## Trap depth from telegraph noise: response to oxide thickness

**Question.** A model transistor represents a thin MoS₂ channel on a back-gated SiO₂ film of thickness $t_{ox}=$ 25 nm at 300 K. One oxide trap produces random telegraph noise. At a channel electron density $n=$ 10¹² cm⁻², the readings are $\tau_c/\tau_e=$ 2 and $d\ln(\tau_c/\tau_e)/dV_g=$ −4 V⁻¹. The oxide thickness is changed to 10, 50 or 100 nm. The trap depth, temperature and $n$ stay fixed, with $V_g$ readjusted to restore $n$. Predict the changes in $\tau_c/\tau_e$ and in its slope.

**Conventions and premises.** Here $\tau_c$ is the mean time before capture (trap empty), $\tau_e$ the mean time before emission (trap filled), and $q>0$. The depth $x$ runs from the channel interface towards the gate. The trap is in equilibrium with the channel, whose Fermi level is $E_F$. The channel potential $\psi_s$ is uniform across the thin channel and zero at flat band. The oxide contains no fixed charge, and interface traps are absent. The flat-band energy $E_0=(E_t-E_F)_{fb}$ does not depend on $V_g$ or $t_{ox}$.

Electrons obey Boltzmann statistics, $n=n_0e^{q\psi_s/kT}$, with an assumed flat-band density $n_0=$ 10¹⁰ cm⁻² neutralised by fixed donors. The assumed relative permittivity of the oxide is 3.9, so $\varepsilon$ is this value times $\varepsilon_0$. The assumed ratio of empty to filled trap degeneracies is $g=$ 0.5.

### 1. The working result

The filled fraction is $\tau_e/(\tau_c+\tau_e)=[1+g\,e^{(E_t-E_F)/kT}]^{-1}$. Hence

$$\ln\frac{\tau_c}{\tau_e}=\ln g+\frac{E_t-E_F}{kT}.$$

The oxide field is uniform, so

$$E_t-E_F=E_0-q\psi_s-q\frac{x}{t_{ox}}(V_g-V_{fb}-\psi_s).$$

With $\psi'=d\psi_s/dV_g$, differentiation gives

$$\frac{d\ln(\tau_c/\tau_e)}{dV_g}=-\frac{q}{kT}\left[\psi'+\frac{x}{t_{ox}}(1-\psi')\right].$$

Gauss's law supplies $\psi'$:

$$V_g-V_{fb}=\psi_s+\frac{q(n-n_0)t_{ox}}{\varepsilon}.$$

Since $dn/d\psi_s=qn/kT$,

$$\psi'=\frac{\lambda}{\lambda+t_{ox}},\qquad \lambda=\frac{\varepsilon kT}{q^2n}.$$

Substitution into the bracket yields

$$\frac{d\ln(\tau_c/\tau_e)}{dV_g}=-\frac{q}{kT}\,\frac{x+\lambda}{t_{ox}+\lambda}.$$

### 2. Prediction by reasoning

**Ratio.** Fixed $n$ fixes both $\psi_s$ and the oxide field $q(n-n_0)/\varepsilon$. The potential at depth $x$ is therefore unchanged, and so is $\tau_c/\tau_e$.

**Slope.** In a thicker oxide, the same step in $V_g$ produces a smaller change in field and in $\psi_s$. The trap level moves less, so the slope becomes smaller in magnitude. It remains negative. A thinner oxide has the opposite effect.

**Size.** If the thickness is multiplied by $a$, the slope is multiplied by

$$\frac{t_{ox}+\lambda}{a\,t_{ox}+\lambda},$$

which lies between $1$ and $1/a$ because $\lambda>0$. The three factors must therefore be:

- below 5/2 for 10 nm;
- above 1/2 for 50 nm;
- above 1/4 for 100 nm.

### 3. Calculation

The model gives $\lambda=$ 0.557 nm. Solving the slope formula for depth,

$$x=-\frac{kT}{q}\frac{d\ln(\tau_c/\tau_e)}{dV_g}(t_{ox}+\lambda)-\lambda,$$

gives $x=$ 2.09 nm.

The measured ratio at the same bias then gives the flat-band level:

$$E_0=kT\ln\frac{\tau_c/\tau_e}{g}+q\psi_s+\frac{q^2(n-n_0)x}{\varepsilon}.$$

With $\psi_s=(kT/q)\ln(n/n_0)=$ 0.119 V, the trap lies $E_0=$ 0.251 eV above $E_F$ at flat band.

Keeping $x$ and $\lambda$ fixed gives the following responses:

| $t_{ox}$ (nm) | $V_g-V_{fb}$ (V) | Slope (V⁻¹) | Change in slope magnitude (%) |
|---:|---:|---:|---:|
| 25 | 1.27 | −4 | 0 |
| 10 | 0.578 | −9.68 | 142 |
| 50 | 2.42 | −2.02 | −49.4 |
| 100 | 4.71 | −1.02 | −74.6 |

In every row $\tau_c/\tau_e=$ 2. The signs and bounds agree with the reasoning.

How can the oxide thickness change the slope but leave the ratio alone? The plot shows $\tau_c/\tau_e$ for the four thicknesses against $V_g$, measured in each case from the bias that restores $n=$ 10¹² cm⁻², with $T=$ 300 K, $x=$ 2.09 nm and $E_0=$ 0.251 eV held fixed. All the curves cross at $\tau_c/\tau_e=$ 2, and the thinner the oxide, the more steeply the curve falls through that point.

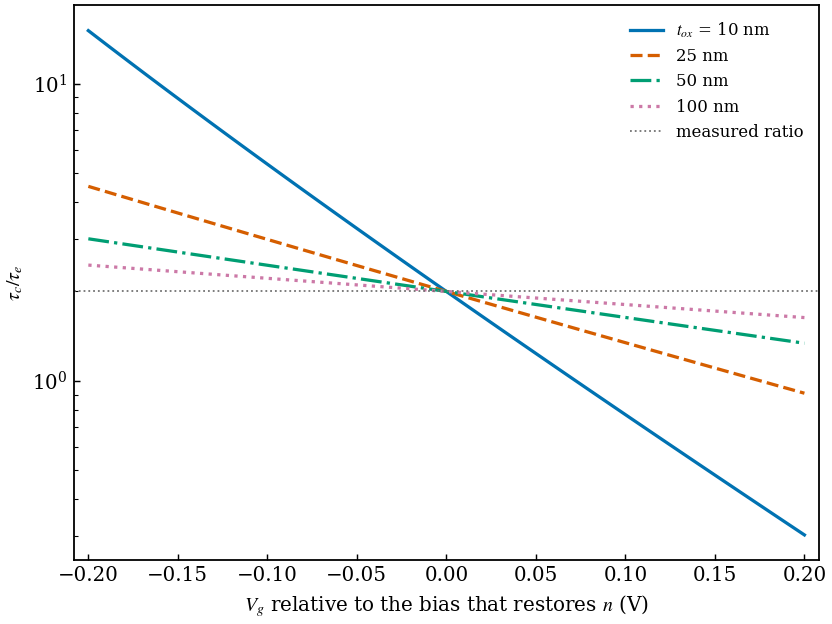

### 4. Consequence for depth extraction

The changed slope does not mean that the trap has moved. If the slope for 50 nm were analysed with the old thickness of 25 nm, the apparent depth would be 0.779 nm, which is too shallow. Using the new thickness restores $x=$ 2.09 nm.